\section{Self-stress enhancement of diffusion through an elastic plate}

In a plate that is held flat, a solute that changes the volume of its host causes stress whenever its density varies through the thickness. The stress acts back on the solute and changes its flux. For a dilute solute in a plate that is held flat but free to expand in its plane, the flux follows Fick's law with the diffusivity
\begin{equation}
D_{\mathrm{eff}}(c)=D\left[1+\frac{2E\Omega^{2}c}{9(1-\nu)kT}\right].
\label{eq:result}
\end{equation}
Here $c$ is the number density of the solute, $D$ the diffusivity in the limit $c\to0$, $k$ the Boltzmann constant and $T$ the temperature. The setting is boron in a thin silicon membrane with (001) faces. The partial volume $\Omega$ is the volume change of the stress-free crystal when one B atom replaces one Si atom. It is negative if the crystal contracts.

\subsection{Conventions and the elastic plate}

Densities, fluxes and lengths refer to the undeformed crystal, strains are small, and tensile stress is positive. The $z$ axis is normal to the plate, with $-h/2<z<h/2$, and $x$ and $y$ lie along the cube edges in the plane. The density $c(z,t)$ is uniform in the plane, and the plate is considered away from its edges. A prime denotes $\partial/\partial z$.

The solute produces an equal stress-free strain along all three axes,
\begin{equation}
\eta c,\qquad \eta=\frac{\Omega}{3}.
\label{eq:eta}
\end{equation}
With total strains $\varepsilon_i$, the elastic strains are $e_i=\varepsilon_i-\eta c$. The elastic energy per unit volume is
\begin{equation}
W=\frac{C_{11}}{2}\left(e_x^2+e_y^2+e_z^2\right)+C_{12}\left(e_xe_y+e_ye_z+e_ze_x\right),
\label{eq:W}
\end{equation}
where $C_{11}$ and $C_{12}$ do not depend on $c$. Shear strains vanish by the symmetry of the problem.

The faces carry no load, and force balance along $z$ gives $\sigma_z'=0$, so $\sigma_z=0$ throughout. This condition reads $C_{11}e_z+C_{12}(e_x+e_y)=0$. For equal in-plane elastic strains $e_x=e_y=e$ it gives
\begin{equation}
e_z=-\frac{2C_{12}}{C_{11}}\,e .
\label{eq:ez}
\end{equation}
The in-plane stress and the energy density then become
\begin{equation}
\sigma_x=\sigma_y=\sigma=Me,\qquad W=Me^2,\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:M}
\end{equation}
Young's modulus and Poisson's ratio for loading along a cube edge are
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad
\nu=\frac{C_{12}}{C_{11}+C_{12}} .
\label{eq:Enu}
\end{equation}
Since $1-\nu=C_{11}/(C_{11}+C_{12})$, their combination is
\begin{equation}
\frac{E}{1-\nu}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}=M .
\label{eq:biaxial}
\end{equation}
Equation~\eqref{eq:result} therefore applies to the cubic membrane when $E$ and $\nu$ are the cube-edge values. An isotropic plate is the special case in which $E$ and $\nu$ are the same in every direction.

\subsection{First derivation: stress and chemical potential}

\paragraph{The stress.} Compatibility of strains that depend on $z$ alone requires $\varepsilon_x''=0$, and likewise for $y$. The in-plane strain is thus linear in $z$. Holding the plate flat removes the linear term and leaves a strain $\varepsilon_0(t)$ that is uniform through the thickness. The stress is
\begin{equation}
\sigma=M(\varepsilon_0-\eta c).
\label{eq:stress0}
\end{equation}
Freedom to expand in the plane means that the net in-plane force vanishes:
\begin{equation}
\int_{-h/2}^{h/2}\sigma\,dz=0
\quad\Longrightarrow\quad
\varepsilon_0=\eta\bar c,\qquad
\bar c=\frac1h\int_{-h/2}^{h/2}c\,dz .
\label{eq:force}
\end{equation}
Hence
\begin{equation}
\sigma=M\eta(\bar c-c)=\frac{E\Omega}{3(1-\nu)}(\bar c-c).
\label{eq:stress}
\end{equation}

\paragraph{The chemical potential.} Let $\mu$ be the change of free energy when a B atom replaces a Si atom at fixed total strain. For a dilute ideal solute on $N$ sites per unit volume, the free energy per unit volume is
\begin{equation}
f=\mu_0c+kT\left[c\ln\frac cN-c\right]+W,
\label{eq:f}
\end{equation}
where $\mu_0$ is constant at fixed temperature. Each elastic strain $e_i$ falls by $\eta\,dc$ when $c$ rises by $dc$ at fixed total strain. Because $\sigma_i=\partial W/\partial e_i$,
\begin{equation}
\frac{\partial W}{\partial c}=-\eta(\sigma_x+\sigma_y+\sigma_z)
=-\Omega\,\frac{\sigma_x+\sigma_y+\sigma_z}{3}.
\label{eq:dW}
\end{equation}
No derivative of the stiffness appears, since the stiffness is independent of composition. In the plate, $\sigma_x=\sigma_y=\sigma$ and $\sigma_z=0$, so that
\begin{equation}
\mu=\mu_0+kT\ln\frac cN-\frac{2\Omega}{3}\sigma .
\label{eq:mu}
\end{equation}

\paragraph{The flux.} The linear flux law with mobility $D/kT$ is
\begin{equation}
J=-\frac{Dc}{kT}\,\mu' .
\label{eq:flux}
\end{equation}
This choice of mobility gives $J=-Dc'$ when $\Omega=0$. The mean density $\bar c$ may change with time but does not vary with $z$. Equation~\eqref{eq:stress} therefore gives $\sigma'=-E\Omega c'/[3(1-\nu)]$, and
\begin{equation}
\mu'=\frac{kT}{c}c'+\frac{2E\Omega^2}{9(1-\nu)}c' .
\label{eq:gradmu}
\end{equation}
Substitution into \eqref{eq:flux} yields
\begin{equation}
J=-D\left[1+\frac{2E\Omega^2c}{9(1-\nu)kT}\right]c' ,
\label{eq:fluxA}
\end{equation}
which is Fick's law with the diffusivity \eqref{eq:result}.

\subsection{Second derivation: energy of a jump between layers}

This derivation counts jumps and uses the total elastic energy. It needs neither a chemical potential nor a mobility law.

\paragraph{Energy of a layered plate.} Divide the plate into $n$ layers of thickness $a$ and area $A$, with $h=na$. Layer $i$ contains $Aac_i$ solute atoms, whose stress-free strain is averaged over the layer. All layers share the in-plane strain $\varepsilon_0$, because the plate is flat. With the strain along $z$ relaxed, \eqref{eq:M} gives the total energy
\begin{equation}
U(\varepsilon_0)=AaM\sum_{i=1}^{n}(\varepsilon_0-\eta c_i)^2 .
\label{eq:U0}
\end{equation}
The plate is free to expand, so $\varepsilon_0$ takes the value that minimises $U$. Setting $\partial U/\partial\varepsilon_0=0$ gives $\varepsilon_0=\eta\bar c$ with $\bar c=\sum_i c_i/n$, and
\begin{equation}
U=AaM\eta^2\sum_{i=1}^{n}(c_i-\bar c)^2 .
\label{eq:U}
\end{equation}

\paragraph{One jump.} Move one atom from layer $i$ to layer $i+1$. Then $c_i$ falls and $c_{i+1}$ rises by $1/(Aa)$, while $\bar c$ is unchanged. Two terms of the sum change, and the energy difference is
\begin{align}
\Delta U&=AaM\eta^2\left[\frac{2(c_{i+1}-\bar c)-2(c_i-\bar c)}{Aa}+\frac{2}{(Aa)^2}\right]\nonumber\\
&=2M\eta^2(c_{i+1}-c_i)+\frac{2M\eta^2}{Aa}.
\label{eq:dU}
\end{align}
The last term vanishes as $A\to\infty$ at fixed $a$. In that limit, a jump from $i+1$ to $i$ out of the same initial state has the energy difference $-\Delta U$.

\paragraph{Jump rates.} Let $\Gamma$ be the jump rate per atom in one direction when $\Delta U=0$. Detailed balance fixes the ratio of forward to backward rates at $\exp(-\Delta U/kT)$. It is satisfied by
\begin{equation}
w_+=\Gamma e^{-\lambda\Delta U/kT},\qquad
w_-=\Gamma e^{(1-\lambda)\Delta U/kT},
\label{eq:rates}
\end{equation}
with a constant $\lambda$ that divides the bias between the two directions. The net number of atoms crossing unit area per unit time is
\begin{equation}
J=a\left(c_iw_+-c_{i+1}w_-\right).
\label{eq:hopflux}
\end{equation}

\paragraph{Continuum limit.} Place the two layers at $z-a/2$ and $z+a/2$ in a smooth profile. To first order in $a$,
\begin{equation}
c_{i+1}-c_i=ac',\qquad \Delta U=2M\eta^2ac' .
\label{eq:expand}
\end{equation}
The exponentials expand to first order in $\Delta U$, and the bracket in \eqref{eq:hopflux} becomes
\begin{equation}
c_iw_+-c_{i+1}w_-=-\Gamma\left[ac'+\bigl(\lambda+1-\lambda\bigr)\frac{c\,\Delta U}{kT}\right]+O(a^2).
\label{eq:bracket}
\end{equation}
The constant $\lambda$ cancels. Letting $a\to0$ with $D=\Gamma a^2$ fixed gives
\begin{equation}
J=-D\left[1+\frac{2M\eta^2c}{kT}\right]c' .
\label{eq:fluxB}
\end{equation}
With $\eta=\Omega/3$ and $M=E/(1-\nu)$, the second term in the bracket is $2E\Omega^2c/[9(1-\nu)kT]$. This is again \eqref{eq:result}.

\subsection{Consequences for the membrane}

\paragraph{Sign and form.} Write $D_{\mathrm{eff}}=D(1+\beta c)$ with
\begin{equation}
\beta=\frac{2E\Omega^2}{9(1-\nu)kT}.
\label{eq:beta}
\end{equation}
Elastic stability makes $M$ positive, so $\beta>0$ for either sign of a nonzero $\Omega$. A contracting solute is sped up as much as an expanding one with the same $|\Omega|$. Conservation of atoms gives the nonlinear diffusion equation
\begin{equation}
\frac{\partial c}{\partial t}=\frac{\partial}{\partial z}\left[D(1+\beta c)\frac{\partial c}{\partial z}\right].
\label{eq:pde}
\end{equation}
If the plate is also clamped in its plane, $\varepsilon_0$ is fixed. It remains uniform through the thickness, so $\sigma'$ and $D_{\mathrm{eff}}$ are unchanged.

\paragraph{Steady permeation.} Hold the entry face at density $c_1$ and the exit face at zero. In the steady state $J$ is uniform, and integration of Fick's law across the plate gives
\begin{equation}
J=\frac Dh\int_0^{c_1}(1+\beta c)\,dc=\frac{Dc_1}{h}\left(1+\frac{\beta c_1}{2}\right),
\label{eq:steady}
\end{equation}
counted positive from entry to exit. The relative increase of the flux is half the relative increase of the diffusivity at the entry face. At a fraction $s$ of the thickness from that face, the profile obeys
\begin{equation}
c+\frac{\beta c^2}{2}=\left(c_1+\frac{\beta c_1^2}{2}\right)(1-s).
\label{eq:profile}
\end{equation}
The mean density follows by changing the integration variable from $s$ to $c$:
\begin{equation}
\bar c=\frac{\int_0^{c_1}c(1+\beta c)\,dc}{\int_0^{c_1}(1+\beta c)\,dc}
=c_1\,\frac{1/2+\beta c_1/3}{1+\beta c_1/2}.
\label{eq:mean}
\end{equation}

\paragraph{Numbers for a model membrane.} Compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa. The model assumes that they hold at 1300~K. It also assumes a partial volume $\Omega=-15$~\AA$^3$ and takes $c_1=0.1$~nm$^{-3}$. Equations \eqref{eq:Enu} and \eqref{eq:biaxial} give $E=130$~GPa, $\nu=0.279$ and $M=180$~GPa. The coefficient is $\beta=0.502$~nm$^3$.

At the entry face the model diffusivity exceeds $D$ by 5.02 percent, and the steady flux exceeds $Dc_1/h$ by 2.51 percent. The mean density is 0.504 of $c_1$. Equation~\eqref{eq:stress} gives a stress of 44.7~MPa at the entry face and $-45.4$~MPa at the exit face. The boron-rich side is in tension because $\Omega$ is negative.

The plot below shows the relative increases of the entry-face diffusivity over $D$ and of the steady flux over $Dc_1/h$ as $\Omega$ varies, with $c_1=0.1$~nm$^{-3}$, $T=1300$~K and the stiffnesses above held fixed. Both curves are parabolas symmetric about $\Omega=0$, so contraction and expansion of equal size give the same enhancement. The increase of the flux is half that of the diffusivity throughout.

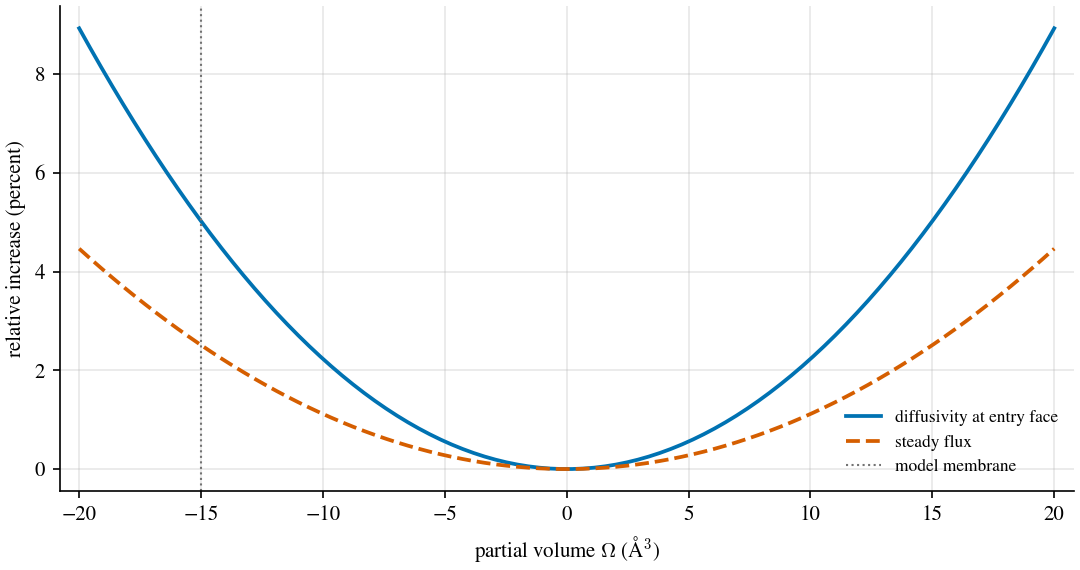

\paragraph{Why the plate must be held flat.} Suppose instead that the plate may bend freely. The in-plane strain is then $\varepsilon_0+\kappa z$, and the bending moment must vanish along with the net force:
\begin{equation}
\int_{-h/2}^{h/2}z\,M(\varepsilon_0+\kappa z-\eta c)\,dz=0
\quad\Longrightarrow\quad
\frac{\kappa}{\eta}=\frac{12}{h^3}\int_{-h/2}^{h/2}z\,c\,dz .
\label{eq:kappa}
\end{equation}
Now $\sigma'=M(\kappa-\eta c')$, and \eqref{eq:mu} with \eqref{eq:flux} gives
\begin{equation}
J=-D\left[c'+\beta c\left(c'-\frac{\kappa}{\eta}\right)\right].
\label{eq:bentflux}
\end{equation}
The flux depends on the whole profile through $\kappa$, so a diffusivity that is a function of the local density does not describe it. For a linear profile, \eqref{eq:kappa} gives $\kappa/\eta=c'$. The stress gradient vanishes and $J=-Dc'$. A linear profile is thus a steady state of the freely bending plate, and its flux $Dc_1/h$ has no enhancement.

\subsection{What each route assumes}

\paragraph{Shared premises.} Both derivations use small strains and linear elasticity with a stiffness independent of composition. The partial volume is constant and its strain is equal along the three axes. The density is uniform in the plane, the faces are free of load, and the plate is flat. Elastic equilibrium is reached at each instant, and there is no plastic flow. The solute is dilute, and its interactions other than the elastic one, including those through an electric field, are left out of the model.

\paragraph{The first route.} It assumes local equilibrium, so that a free energy density $f$ and a chemical potential $\mu$ exist at each depth. Ideal mixing enters through the logarithm in \eqref{eq:f}. The flux is linear in $\mu'$, and the mobility $D/kT$ depends on neither stress nor density. The route needs no picture of the atomic jump.

\paragraph{The second route.} It assumes jumps between adjacent layers, detailed balance, and constants $\Gamma$ and $\lambda$ that depend on neither stress nor density. The elastic energy depends on the layer densities alone, and these are represented by their mean values. The limit $A\to\infty$ is taken first, then $a\to0$ at fixed $\Gamma a^2$. Ideal mixing is not put in as a free energy. It enters because the number of jumps out of a layer is proportional to the number of atoms in it.

The constant mobility of the first route and the constant $\Gamma$ of the second play the same part: they confine the effect of stress to the driving force. Under these premises both routes give \eqref{eq:result}.